Statistical compensation from errors in Eyring fits

An activation enthalpy and an activation entropy fitted to the same rate constants have positively correlated errors. Repeated fits of one and the same system therefore scatter along a line in the enthalpy–entropy plane, with a slope set by the temperatures of measurement. This is statistical compensation. The enthalpy and the Gibbs energy of activation at the harmonic mean of those temperatures form a pair whose errors are uncorrelated.

1. Premises and notation

(P1) At fixed pressure a first-order rate constant k obeys the Eyring equation with transmission coefficient 1,

k = (k_B T/h) exp(ΔS/R) exp(−ΔH/(RT)).   (1)

Here k_B is the Boltzmann constant, h the Planck constant and R the gas constant. The molar activation enthalpy ΔH and entropy ΔS do not depend on temperature, and the Gibbs energy of activation is ΔG(T) = ΔH − TΔS. A second-order rate constant in solution enters after multiplication by the standard concentration, which fixes the standard state of ΔS.

(P2) The rate constant is measured at n temperatures T_i, known without error and not all equal. The lowest is T_lo and the highest T_hi.

(P3) Each measured ln k_i differs from the true value by a random error ε_i. The errors have zero mean and a common variance σ² > 0, and are mutually uncorrelated.

(P4) The parameters are estimated by unweighted least squares on ln(kh/(k_B T)) as a linear function of 1/T.

Two further premises are used where they are named.

(P5) The errors are independent and Gaussian.

(P6) Specimens are drawn from a population in which the true ΔH and ΔS have finite variances. All are measured at the same temperatures with the same σ, and the errors are independent of the true parameters.

Put x_i = 1/T_i. Angle brackets denote an average over the n points, ⟨f⟩ = (1/n) Σ f_i. Define

s = √(⟨x²⟩ − ⟨x⟩²),   T_hm = 1/⟨x⟩,   η = s/⟨x⟩.   (2)

Thus s is the standard deviation of the inverse temperatures, taken with divisor n, and η is their relative spread; both are positive by P2. T_hm is the harmonic mean temperature.

The estimates are written Ĥ, Ŝ and Ĝ(T) = Ĥ − TŜ, and their errors δH = Ĥ − ΔH, δS = Ŝ − ΔS and δG(T) = Ĝ(T) − ΔG(T). A subscript hm on a Gibbs energy means its value at T_hm. The symbols E, Var and Cov denote mean, variance and covariance over repetitions of the whole set of n measurements, and under P6 over the specimens as well. In the enthalpy–entropy plane the enthalpy is the ordinate, so slopes are temperatures.

2. Results

Results A to D hold under P1 to P4. Result E needs P5 in addition, and result F needs P6 in addition.

A. Standard errors. The estimates are unbiased, with standard deviations

σ_H = Rσ/(s√n),   σ_S = σ_H √⟨x²⟩.   (3)

B. Correlation. The correlation coefficient of Ĥ and Ŝ is

ρ = ⟨x⟩/√⟨x²⟩ = 1/√(1 + η²).   (4)

It does not depend on σ, ΔH or ΔS. However the points are placed between T_lo and T_hi,

ρ ≥ 2√(T_lo T_hi)/(T_lo + T_hi).   (5)

C. Uncorrelated pair. Ĥ and Ĝ(T) are uncorrelated at T = T_hm and at no other temperature. The standard deviation of Ĝ_hm is

σ_G = R T_hm σ/√n = η σ_H,   (6)

and at a general temperature

Var Ĝ(T) = (R²T²σ²/n) [1 + (1/T − ⟨x⟩)²/s²].   (7)

D. Error line. The errors satisfy

δH = T_hm δS + δG_hm,   (8)

so they lie along a line of slope T_hm, with a vertical scatter η times the standard deviation of Ĥ. Regression of Ŝ on Ĥ gives a line of slope T_hm in the enthalpy–entropy plane. Regression of Ĥ on Ŝ gives the slope T* = ρ²T_hm, and

0 < 1 − T*/T_hm ≤ [(T_hi − T_lo)/(T_hi + T_lo)]².   (9)

E. Error ellipse and crossing point. For q > 0 the errors fall inside the ellipse

(δH/σ_H)² + (δG_hm/σ_G)² = q²   (10)

with probability 1 − exp(−q²/2). The Eyring lines fitted to two independent data sets of the same system, extended over all real x, cross at a point x_c with the probability density

p(x_c) = (s/π)/[s² + (x_c − ⟨x⟩)²].   (11)

Half of all such pairs cross between ⟨x⟩ − s and ⟨x⟩ + s, whatever the value of σ.

F. Series of specimens. The errors contribute nothing to the covariance of Ĥ and Ĝ_hm across a population:

Cov(Ĥ, Ĝ_hm) = Cov(ΔH, ΔG_hm).   (12)

Suppose that the true parameters obey a compensation law ΔS = S₀ + ΔH/T_c, with constants S₀ and T_c, and that ΔH has variance τ². Regression of Ŝ on Ĥ then gives an apparent compensation temperature T_app with

1/T_app = λ/T_c + (1 − λ)/T_hm,   λ = τ²/(τ² + σ_H²).   (13)

3. Proof

Step 1. Linear form and centring

Let y_i = ln(k_i h/(k_B T_i)), formed from the measured rate constants. The temperatures carry no error, so y_i has the same error ε_i as ln k_i. The logarithm of (1) gives

y_i = ΔS/R − (ΔH/R) x_i + ε_i.

Introduce the centred variable u_i = x_i − ⟨x⟩. By (2),

Σ u_i = 0,   Σ u_i² = n s².

Substituting x_i = ⟨x⟩ + u_i gives

y_i = m − b u_i + ε_i,   (14)

where

b = ΔH/R,   m = ΔS/R − ⟨x⟩ΔH/R = −ΔG_hm/(R T_hm).

The parameter m is the height of the true line at x = ⟨x⟩, and −b is its slope. The map from (ΔH, ΔS) to (m, b) is linear and invertible, so minimising the sum of squares in either pair gives the same line.

Step 2. Least-squares estimates

For trial values m′ and b′ the sum of squares is

W = Σ (y_i − m′ + b′u_i)².

Because Σ u_i = 0, each derivative contains one unknown:

∂W/∂m′ = −2n(⟨y⟩ − m′),
∂W/∂b′ = 2n(⟨uy⟩ + b′s²).

The matrix of second derivatives is diagonal with positive entries 2n and 2ns², so the stationary point is the unique minimum. It lies at

m̂ = ⟨y⟩,   b̂ = −⟨uy⟩/s²,   (15)

and the activation parameters follow as Ĥ = R b̂ and Ŝ = R(m̂ + ⟨x⟩b̂).

Averaging (14) gives ⟨y⟩ = m + ⟨ε⟩. Multiplying (14) by u_i and averaging gives ⟨uy⟩ = −bs² + ⟨uε⟩. The errors δm = m̂ − m and δb = b̂ − b are therefore

δm = ⟨ε⟩,   δb = −⟨uε⟩/s².   (16)

Both are linear in the ε_i and free of the true parameters. Their means vanish by P3, so m̂ and b̂ are unbiased, and so are their linear combinations Ĥ, Ŝ and Ĝ(T).

Step 3. Variances of height and slope

By P3, E(ε_i ε_j) equals σ² for i = j and zero otherwise. For any fixed coefficients f_i and g_i it follows that

Cov(Σ f_i ε_i, Σ g_j ε_j) = σ² Σ f_i g_i.

In (16) the coefficients are 1/n for δm and −u_i/(ns²) for δb. Hence

Var δm = σ² n/n² = σ²/n,
Var δb = σ² Σ u_i²/(n²s⁴) = σ²/(ns²),
Cov(δm, δb) = −σ² Σ u_i/(n²s²) = 0.   (17)

The height of the fitted line at ⟨x⟩ and its slope have uncorrelated errors.

Step 4. Enthalpy and entropy

The expressions for Ĥ and Ŝ in step 2 give

δH = R δb,   δS = R(δm + ⟨x⟩δb).   (18)

The entropy is R times the intercept at x = 0. That intercept lies a distance ⟨x⟩ from the centre of the data, so the slope error enters it multiplied by ⟨x⟩. The same δb thus appears in both errors with the same sign. With (17),

Var δH = R²σ²/(ns²) = σ_H²,

Var δS = (R²σ²/n)(1 + ⟨x⟩²/s²) = σ_H² ⟨x²⟩,

where the last equality uses s² + ⟨x⟩² = ⟨x²⟩. This proves A. The covariance is

Cov(δH, δS) = R²⟨x⟩ Var δb = ⟨x⟩σ_H².   (19)

Dividing by σ_H σ_S = σ_H² √⟨x²⟩ gives ρ = ⟨x⟩/√⟨x²⟩. Since ⟨x²⟩ = ⟨x⟩²(1 + η²), this is (4). The factor σ² has cancelled: more precise measurements reduce both standard errors and leave their correlation unchanged.

Step 5. Lower bound on the correlation

Every x_i lies between x_min = 1/T_hi and x_max = 1/T_lo, so (x_max − x_i)(x_i − x_min) ≥ 0. Expanding and averaging gives

⟨x²⟩ + x_min x_max ≤ (x_min + x_max)⟨x⟩.

By the inequality of the arithmetic and geometric means, the left side is at least 2√(⟨x²⟩ x_min x_max). Therefore

⟨x⟩/√⟨x²⟩ ≥ 2√(x_min x_max)/(x_min + x_max).

Multiplying numerator and denominator on the right by T_lo T_hi gives (5), which completes B.

Step 6. Gibbs energy

From (18), the error of the Gibbs energy at any temperature is

δG(T) = δH − TδS = R[(1 − T/T_hm) δb − T δm].   (20)

Its covariance with δH = R δb follows from (17):

Cov(δH, δG(T)) = (1 − T/T_hm) σ_H².   (21)

This is positive below T_hm, negative above it and zero at T_hm. At that temperature the slope error drops out of (20), leaving

δG_hm = −R T_hm ⟨ε⟩.   (22)

The standard deviation of ⟨ε⟩ is σ/√n, so σ_G = R T_hm σ/√n. Division by (3) gives σ_G/σ_H = sT_hm = η, which is (6).

At a general temperature the two terms of (20) are uncorrelated and their variances add:

Var δG(T) = (R²σ²/n) [(1 − T/T_hm)²/s² + T²].

Writing 1 − T/T_hm = T(1/T − ⟨x⟩) gives (7) and completes C.

By (1), the error of the fitted ln k at temperature T is −δG(T)/(RT). According to (7) its standard deviation is smallest at T_hm, where it equals σ/√n.

The covariance (19) is needed to obtain σ_G from the errors of Ĥ and Ŝ. Adding these in quadrature without it would give

√(σ_H² + T_hm² σ_S²) = σ_H √(2 + η²),   (23)

which exceeds σ_G by the factor √(2 + η²)/η.

Step 7. Slope of the error line

Equation (8) is the definition of δG(T), taken at T_hm and rearranged. The vertical distance of the point (δS, δH) from the line δH = T_hm δS is therefore δG_hm, whose standard deviation is ησ_H by (6).

The regression of one zero-mean variable V on another, U, is the line V = cU that minimises

E(V − cU)² = Var V − 2c Cov(U, V) + c² Var U.

Setting the derivative with respect to c to zero gives c = Cov(U, V)/Var U. For δS on δH, equation (19) gives c = ⟨x⟩. The line is δS = δH/T_hm, of slope T_hm in the enthalpy–entropy plane. For δH on δS the slope is

T* = ⟨x⟩σ_H²/(⟨x²⟩σ_H²) = ⟨x⟩/⟨x²⟩ = ρ²T_hm.

Hence 1 − T*/T_hm = 1 − ρ². This is positive because η > 0, and by (5) it is at most

1 − 4T_lo T_hi/(T_lo + T_hi)² = [(T_hi − T_lo)/(T_hi + T_lo)]².

This proves (9) and completes D.

The quantity minimised in the second regression, E(δH − cδS)², is the variance of Ĝ at the temperature c. Thus T* is also the temperature at which the Gibbs energy itself has its smallest standard error, namely σ_H √(1 − ρ²) = ρσ_G.

Step 8. Gaussian errors

Under P5, δm and δb are linear combinations of independent Gaussian variables and so are jointly Gaussian. Jointly Gaussian variables with zero covariance are independent. By (18) and (22), δH/σ_H and δG_hm/σ_G are then independent standard normal variables. In polar coordinates in their plane, the radius r has the density r exp(−r²/2). Its integral from 0 to q is 1 − exp(−q²/2), the probability stated for (10).

On this ellipse |δH| reaches qσ_H, while the vertical distance from the error line reaches qσ_G. Both are proportional to σ, so a change of σ rescales the ellipse without changing its shape or direction.

Now label two independent data sets 1 and 2. Their fitted lines are

y = m + δm_j − (b + δb_j)(x − ⟨x⟩),   j = 1, 2.

Equating them gives

x_c − ⟨x⟩ = (δm₁ − δm₂)/(δb₁ − δb₂).

Numerator and denominator are independent Gaussian variables of zero mean. By (17) their standard deviations are σ√(2/n) and σ√(2/n)/s. Consequently x_c − ⟨x⟩ = sζ, where ζ = w/v is the ratio of two independent standard normal variables. Changing variables from (w, v) to (ζ, v), with Jacobian |v|, and integrating over all real v gives the density of ζ:

(1/(2π)) ∫ |v| exp[−v²(1 + ζ²)/2] dv = 1/[π(1 + ζ²)].

Substituting ζ = (x_c − ⟨x⟩)/s and dividing by s gives (11). The probability of a crossing between two values x_a < x_b is its integral,

P = (1/π) [arctan((x_b − ⟨x⟩)/s) − arctan((x_a − ⟨x⟩)/s)].   (24)

For the limits ⟨x⟩ − s and ⟨x⟩ + s this equals 1/2, which completes E. Errors alone thus produce crossings centred on 1/T_hm, an apparent isokinetic point, although the two true lines coincide.

Step 9. A population of specimens

Under P6 each estimate is the sum of a true value and an error independent of the true values. The cross terms in any covariance vanish, so the covariance of two estimates is that of the true values plus that of the errors. For Ĥ and Ĝ_hm the second part is zero by (21), which proves (12).

With the compensation law of F, the true values have Cov(ΔH, ΔS) = τ²/T_c. Adding the error terms from (3) and (19) gives

Var Ĥ = τ² + σ_H²,
Cov(Ĥ, Ŝ) = τ²/T_c + σ_H²/T_hm.

By step 7, applied to the deviations from the population means, the regression coefficient of Ŝ on Ĥ is the second quantity divided by the first. This coefficient defines 1/T_app, and the quotient is (13). This completes F. For τ = 0 the apparent compensation temperature is T_hm, and it tends to T_c as τ/σ_H grows without bound.

The same law gives ΔG_hm = (1 − T_hm/T_c)ΔH − T_hm S₀, so that

Cov(Ĥ, Ĝ_hm) = τ²(1 − T_hm/T_c),
Var Ĝ_hm = τ²(1 − T_hm/T_c)² + σ_G².   (25)

A nonzero population covariance of Ĥ and Ĝ_hm therefore implies that the specimens really differ. A zero covariance does not exclude real compensation, since (25) also gives zero for T_c = T_hm. That case is distinguished from identical specimens by Var Ĥ, which exceeds σ_H² by τ².

4. Numerical illustration: ionic conductivity of doped zirconia

The oxide is represented by a model, and all numbers below belong to that model. Its assumed carriers are independent oxygen vacancies of charge 2e, with e the elementary charge, at a constant number density N. They make uncorrelated jumps on a simple cubic lattice of spacing d, with the rate constant (1) for each of the six directions.

In a time t a vacancy makes on average 6kt jumps, so its mean square displacement is 6kd²t. Equating this to 6Dt gives the diffusion coefficient D = kd². The Nernst–Einstein relation for independent carriers gives the conductivity κ = N(2e)²D/(k_B T). The factor T cancels against that in (1):

κ = κ₀ exp(ΔS/R − ΔH/(RT)),   κ₀ = 4Ne²d²/h.   (26)

Hence y = ln(κ/κ₀), and the error of ln κ is the error of ln k.

The assumed parameters are N = 2 × 10²¹ cm⁻³, d = 0.25 nm, ΔH = 90 kJ/mol and ΔS = 10 J/(mol K), which give κ₀ = 1.94 × 10⁴ S/m. The conductivity is read at 7 equally spaced temperatures from 600 to 900 K, with an assumed Gaussian error of standard deviation σ = 0.05 in ln κ.

For these temperatures (2) gives

⟨x⟩ = 0.001358 K⁻¹,   s = 1.848 × 10⁻⁴ K⁻¹,
T_hm = 736.5 K,   η = 0.136.

Equations (3), (4) and (6) then give

σ_H = 0.850 kJ/mol,
σ_S = 1.17 J/(mol K),
ρ = 0.9909,
σ_G = 0.116 kJ/mol.

These four values follow from the temperatures and σ; the parameters N, d, ΔH and ΔS do not enter them. By (5), no placement of points in this range brings ρ below 0.9798. The two regression slopes are T_hm and T* = 723.1 K. Leaving out the covariance as in (23) would give 1.21 kJ/mol for the error of Ĝ_hm, which is 10.4 times σ_G.

The ellipse of probability 0.95 has q = 2.45. It extends ±2.08 kJ/mol in enthalpy and ±0.283 kJ/mol vertically about the error line. Half of all pairs of independent fits cross between 648 and 852 K. By (24), a pair crosses within the measured range with probability 0.624.

One made-up set of errors gives the following readings, each equal to the model conductivity times exp(ε).

T (K)   |   model κ (S/m)   |   ε   |   reading (S/m)
600   |   9.43 × 10⁻⁴   |   0.06   |   0.00100
650   |   0.00378   |   -0.02   |   0.00370
700   |   0.0124   |   0.07   |   0.0133
750   |   0.0348   |   0.03   |   0.0358
800   |   0.0857   |   -0.05   |   0.0816
850   |   0.190   |   0.04   |   0.198
900   |   0.386   |   -0.06   |   0.363

Applied to the unrounded readings, (15) gives Ĥ = 88.88 kJ/mol and Ŝ = 8.57 J/(mol K). Both are too low, with δH = -1.116 kJ/mol and T_hm δS = -1.055 kJ/mol. Their difference is δG_hm = -0.061 kJ/mol, in agreement with (22) for the mean error ⟨ε⟩ = 0.010.

The plot below shows this fit in the plane of the errors δS and δH, together with the ellipse (10) of probability 0.95 for the same 7 temperatures and σ = 0.05. The ellipse is drawn out along the error line of slope T_hm = 736.5 K, reaching ±2.08 kJ/mol in enthalpy but only ±0.283 kJ/mol vertically from the line. The fit lies inside it and close to the line, so its errors in enthalpy and entropy nearly cancel in Ĝ_hm.

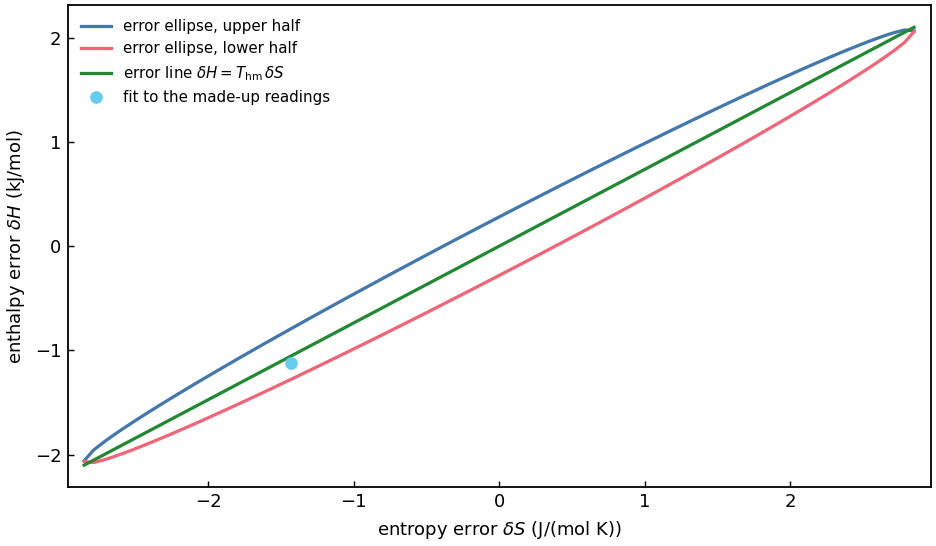

Finally, let a series of model specimens obey a true compensation law with assumed values T_c = 1200 K and τ = 1 kJ/mol. Equation (13) gives λ = 0.580 and T_app = 949 K, which lies between T_hm and T_c. By (25) and Var Ĥ = τ² + σ_H², the correlation coefficient of Ĥ and Ĝ_hm across this series is 0.73. For identical specimens that coefficient is zero, while Ĥ and Ŝ still have the correlation 0.9909 and an apparent compensation temperature of 736 K.